Repeated squaring in a chain of viscously leaking pockets

Student: A screw pump idles at reduced speed with its inlet valve closed. I am told that every seal between its pockets "squares the pressure". That cannot be right. The square of a pressure is not a pressure.

Lecturer: The quantity that gets squared is a pure number, x = a p/S. Here p is the pressure, S is the volume of pocket space carried toward the outlet per unit time, and a measures how leaky one seal is. With N seals in a row and no net flow, the claim is

x_0 ≈ x_N^(2^N) for small x_N,

where 0 labels the inlet and N the outlet. We will derive it, including what "≈" means.

Student: Then I want the premises first.

Lecturer: There are six.

1. The gas is ideal and has one temperature everywhere. Pressure times volume then counts molecules, so I measure gas flow as throughput, in Pa m³/s.
2. All pockets have the same constant volume V. One pocket closes at the inlet in every cycle of duration τ, so S = V/τ.
3. Gas leaks only between neighbouring pockets, through N equal seals. The inlet stays at p_0 and the outlet at p_N.
4. Each seal is a thin slit with steady laminar flow, walls at rest, no slip, constant viscosity and no inertia.
5. The pump runs periodically. The inlet is closed and has no gas source.
6. Each pocket position is described by a single pressure. I will show exactly where this enters.

Student: Start with the leak. Why a difference of squares? For water in a slit, I would write a difference of pressures.

Lecturer: So would I, for the volume flow of a liquid. A gas expands on its way. Let the slit have gap h, width w and length ℓ. Measure s along it from the low-pressure end to the high-pressure end, and y across the gap. With G = dp/ds, the force balance for the speed u toward the low-pressure end is

−η d²u/dy² = G, with u = 0 at y = 0 and y = h.

Its solution is u = G y(h − y)/(2η). Integrating over the gap and multiplying by w gives the volume flow

w h³ G/(12η).

Student: And that changes along the slit, because the gas expands.

Lecturer: Yes, but the number of molecules passing per second does not change in steady flow. At one temperature, the conserved quantity is pressure times volume flow:

L = (w h³/12η) p dp/ds = constant along s.

Integrate from s = 0 to s = ℓ. The left side gives Lℓ. On the right, p dp integrates to half the difference of the squares:

L = a(p_high² − p_low²), a = w h³/(24ηℓ).

The squares come from one factor p for the density of the gas and one factor dp for the driving force.

Student: Now the pockets. They move. You cannot write a balance for a pocket as if it were a fixed chamber.

Lecturer: We follow one pocket through one cycle. Call it pocket i at the start. At the end it has moved one place and becomes pocket i + 1. Let L_i be the leak from pocket i back to pocket i − 1, and let ⟨ ⟩ mean the average over a cycle. A closed pocket gains gas through the seal on its outlet side and loses gas through the seal on its inlet side. Its balance, divided by τ, is

S[p_i(end) − p_i(start)] = ⟨L_(i+1)⟩ − ⟨L_i⟩.

Student: That has two unknown pressures for each pocket.

Lecturer: Periodicity links them. The pocket that ends a cycle as number i − 1 begins the next as number i, so p_i(start) = p_(i−1)(end). Insert this and sort the terms:

S p_i(end) − ⟨L_(i+1)⟩ = S p_(i−1)(end) − ⟨L_i⟩.

The same combination appears on both sides, with the index shifted by one. It therefore has one value Q for every seal.

Student: And what is Q physically?

Lecturer: Look at the inlet, i = 0. Each cycle a pocket closes there at pressure p_0 and removes the throughput S p_0. The first seal returns ⟨L_1⟩. So Q = S p_0 − ⟨L_1⟩ is the gas drawn from the inlet. By premise 5 it is zero, and hence at every seal

S p_i(end) = a⟨p_(i+1)² − p_i²⟩.

Student: So far you have used no single pressure per pocket.

Lecturer: Correct. Premise 6 enters now. I replace p_i(end) and the p_i inside the average by one number p_i. This closes the model:

S p_i = a(p_(i+1)² − p_i²), i = 0, 1, …, N − 1.

Everything that follows is a result for this chain. In words, the gas carried forward over a seal equals the gas leaking back through it.

Student: Now get rid of the dimensions.

Lecturer: Multiply by a/S². The left side becomes a p_i/S = x_i, and the right side becomes x_(i+1)² − x_i². Therefore

x_i + x_i² = x_(i+1)².

The pressure S/a is the unit in which x counts. At x = 1, a slit leaking into perfect vacuum would pass a p² = S p, which is as much as a pocket stream at that pressure carries.

Student: A quadratic equation has two roots. Which one do you take?

Lecturer: The product of the two roots is −x_(i+1)², so one is negative and one is positive. A pressure must be positive:

x_i = [√(1 + 4x_(i+1)²) − 1]/2.

We start at the known outlet value x_N and work toward the inlet.

Student: I see a square root there, not a square.

Lecturer: Factor the left side of the recursion instead. From x_i(1 + x_i) = x_(i+1)² follows

x_i = x_(i+1)²/(1 + x_i).

When x_i is small, the denominator is close to 1 and the seal squares x. The next seal squares the result. The exponents run 2, 4, 8 and so on, which gives 2^N after N seals.

Student: You have dropped a denominator N times, and each error is then squared by all the following seals. Why should the product of all that stay close to 1?

Lecturer: We keep the denominators and count them. Take the logarithm and multiply by 2^i:

2^i ln x_i − 2^(i+1) ln x_(i+1) = −2^i ln(1 + x_i).

Sum from i = 0 to N − 1. On the left, neighbouring terms cancel, and what remains is

ln x_0 − 2^N ln x_N = −D, D = Σ 2^i ln(1 + x_i).

So, within the chain and without approximation,

x_0 = x_N^(2^N) e^(−D).

Since every x_i is positive, D is positive. The pure power is an upper bound on x_0.

Student: An upper bound could still be far too high. How large is D?

Lecturer: Take x_N < 1. The factored recursion gives x_i < x_(i+1)², and repeating this gives x_i ≤ x_N^(2^k) with k = N − i. Together with ln(1 + x_i) ≤ x_i this yields

D ≤ Σ 2^(N−k) x_N^(2^k), k = 1, …, N.

For whole numbers k ≥ 1 we have 2^k ≥ 2k. Since x_N < 1, a larger exponent gives a smaller power, so x_N^(2^k) ≤ x_N^(2k). What remains is bounded by a geometric series with ratio x_N²/2:

D ≤ 2^N Σ (x_N²/2)^k ≤ 2^N x_N²/(2 − x_N²).

Student: There is a 2^N in front. With enough seals your "small" correction becomes large.

Lecturer: That is the precise meaning of the approximation. The leading part of D comes from the seal next to the outlet, i = N − 1, where x_(N−1) = x_N² to leading order. It gives D = 2^(N−1) x_N² plus terms of order x_N⁴. Hence

x_0 = x_N^(2^N)[1 − 2^(N−1) x_N² + …].

For a fixed number of seals, x_0 divided by x_N^(2^N) tends to 1 as x_N goes to zero. The condition for a good value of x_0 is that 2^(N−1) x_N² is small, not merely that x_N is small. If you fix x_N and add seals, D grows without bound, because it contains the term 2^(N−1) ln(1 + x_(N−1)) with a fixed x_(N−1).

Student: Then the law is useless for a long chain?

Lecturer: Its exponent survives. Compare logarithms. The relative error of 2^N ln x_N as a value for ln x_0 is less than D/(2^N |ln x_N|), which is at most

x_N²/[(2 − x_N²)|ln x_N|].

N has dropped out. For small x_N, the order of magnitude of x_0 is right to a small relative error in the logarithm, however many viscous seals there are.

Student: And if x_N is large? Squaring a number above 1 would make the inlet pressure higher than the outlet pressure.

Lecturer: The power is then still an upper bound, but a useless one. Return to the positive root. It gives

x_(i+1) − x_i = x_(i+1) + 1/2 − √(x_(i+1)² + 1/4).

The square root is larger than x_(i+1), so the difference is less than 1/2, and it approaches 1/2 for large x_(i+1). In that range a seal lowers the pressure by nearly S/(2a), a subtraction instead of a squaring.

Student: Let us go to the other end. Repeated squaring drives the inlet pressure down at a tremendous rate. Something must stop it.

Lecturer: The failure of premise 4 stops it. At low enough pressure, molecules in the slit hit the walls and not each other. Each side then sends molecules through independently, in proportion to its own pressure. At one temperature the two coefficients are equal, since equal pressures must give no net flow. The leak is then linear, C(p_(i+1) − p_i), with a constant conductance C.

Student: What happens in between?

Lecturer: I add a premise for that: the leak is the sum of the viscous and the linear term. With c = C/S, the zero-flow balance becomes

(1 + c)x_i + x_i² = x_(i+1)² + c x_(i+1).

The two parts of the leak are a(p_(i+1)² − p_i²) and C(p_(i+1) − p_i). Their ratio, linear to viscous, is

C/[a(p_(i+1) + p_i)] = c/(x_(i+1) + x_i).

The viscous part is the larger one as long as x_(i+1) + x_i > c.

Student: And far below that?

Lecturer: Then drop the squares. What remains is

x_i = x_(i+1) c/(1 + c), or p_i = p_(i+1) C/(S + C).

Each further seal divides the pressure by the same factor 1 + S/C. The squaring has ended.

Student: Does the linear term always raise the inlet pressure?

Lecturer: In this model, yes. Put the purely viscous root x_i into the new balance for the same x_(i+1). The left side minus the right side is c(x_i − x_(i+1)), which is negative. The left side increases with x_i, so the true root is larger. The right side increases with x_(i+1), so the increase is handed on from seal to seal down to the inlet.

Student: Now the idle mode. Half the speed, half the pumping, so I would expect about twice the inlet pressure.

Lecturer: Test that against the law. Premise 2 makes S proportional to the rotation speed, while a depends on the slit and the gas and stays the same. Convert x_0 back into a pressure:

p_0 ≈ (S/a)(a p_N/S)^(2^N) = p_N (a p_N/S)^(2^N − 1).

If the speed falls to a fraction r of its full value, p_0 is multiplied by r^(−(2^N − 1)). For N = 3 the exponent is −7.

Student: I will believe that when I see numbers.

Lecturer: Take a model screw pump with N = 3 seals, discharging at 100000 Pa and idling at a fraction r = 0.5 of full speed with the inlet closed. I assume a full-speed volume rate of 0.0008 m³/s. For each seal I assume a slit of width 300 mm, gap 0.05 mm and length 50 mm. The model gas has an assumed viscosity of 1.8 × 10⁻⁵ Pa s, and the linear conductance of a seal is assumed to be 10⁻⁵ m³/s. All results belong to this model.

The slit formula gives a = 1.74 × 10⁻⁹ m³/(Pa s). At idle S = 4.00 × 10⁻⁴ m³/s, so the outlet value is x_3 = 0.434.

First the purely viscous chain, seal by seal:

x_2 = 0.162, p_2 = 3.73 × 10⁴ Pa
x_1 = 0.0256, p_1 = 5900 Pa
x_0 = 6.56 × 10⁻⁴, p_0 = 151 Pa

Student: And the pure power?

Lecturer: x_3⁸ = 0.00126, which corresponds to 290 Pa. The ratio of the chain's value to the power is e^(−D) = 0.521. Our bound on D demands that this ratio be at least 0.435, and it is.

Student: You have left out the linear leak.

Lecturer: Include it, with c = 0.0250 at idle. The mixed recursion gives an inlet pressure of 378 Pa. At the seal next to the inlet, the ratio of linear to viscous leakage is 0.780. The viscous part is still the larger one there.

Student: So the two corrections pull in opposite directions. The denominators lower the inlet pressure, and the linear leak raises it.

Lecturer: Yes. Now run the same pump at full speed with the inlet still closed. Then x_3 = 0.217, and the mixed recursion gives p_0 = 19.1 Pa. At the seal next to the inlet the ratio of linear to viscous leakage is now 4.47, so the linear part has taken over.

Student: Then slowing down cannot cost the full seventh power.

Lecturer: It does not. The squaring law predicts that going from full speed to idle multiplies the inlet pressure by 128. The mixed model gives 19.8. The factor is smaller because the linear leak raises the inlet pressure by a larger factor at full speed than at idle, and because the denominators lower it more at idle. It is still far from your factor of two: in this model, the reduced speed raises the pressure at every seal, and the squaring passes the increase on toward the inlet.

The step from full speed to idle can be followed through the speeds between and a little below: the plot shows p_0 against r for the pure power, the purely viscous chain and the mixed model, with N = 3, the outlet at 100000 Pa, the linear conductance at 10⁻⁵ m³/s and the same slits and gas. Toward low speed the denominators pull the viscous chain away from the power, and toward full speed the linear leak lifts the mixed curve far above both. The mixed curve is therefore less steep than the seventh power.

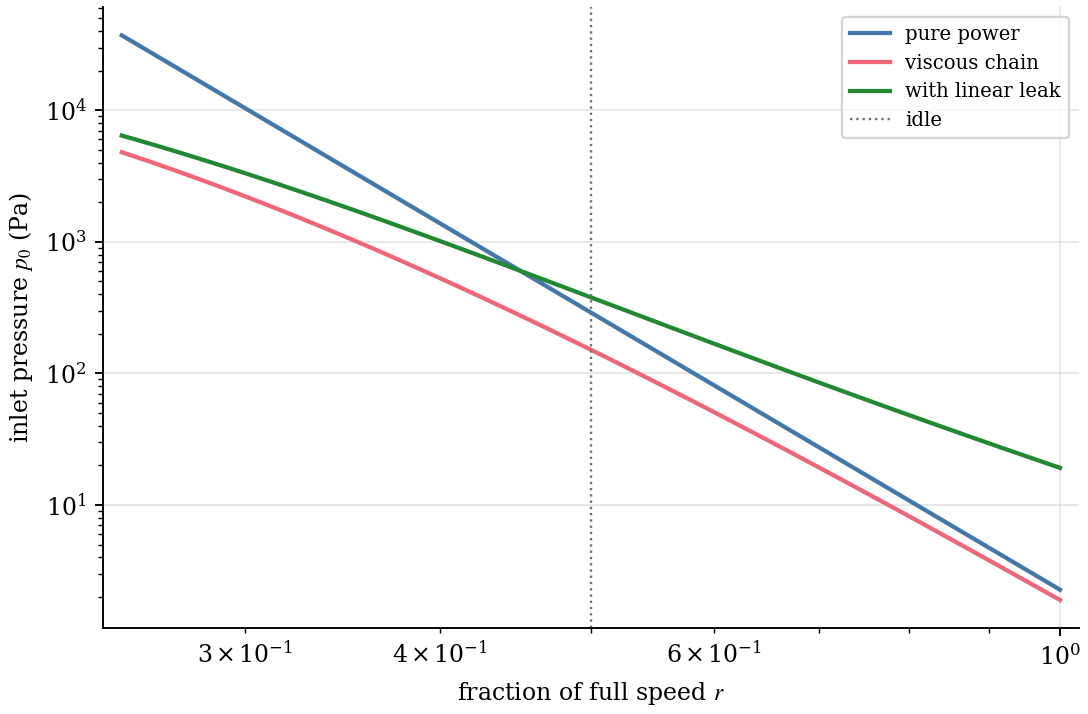

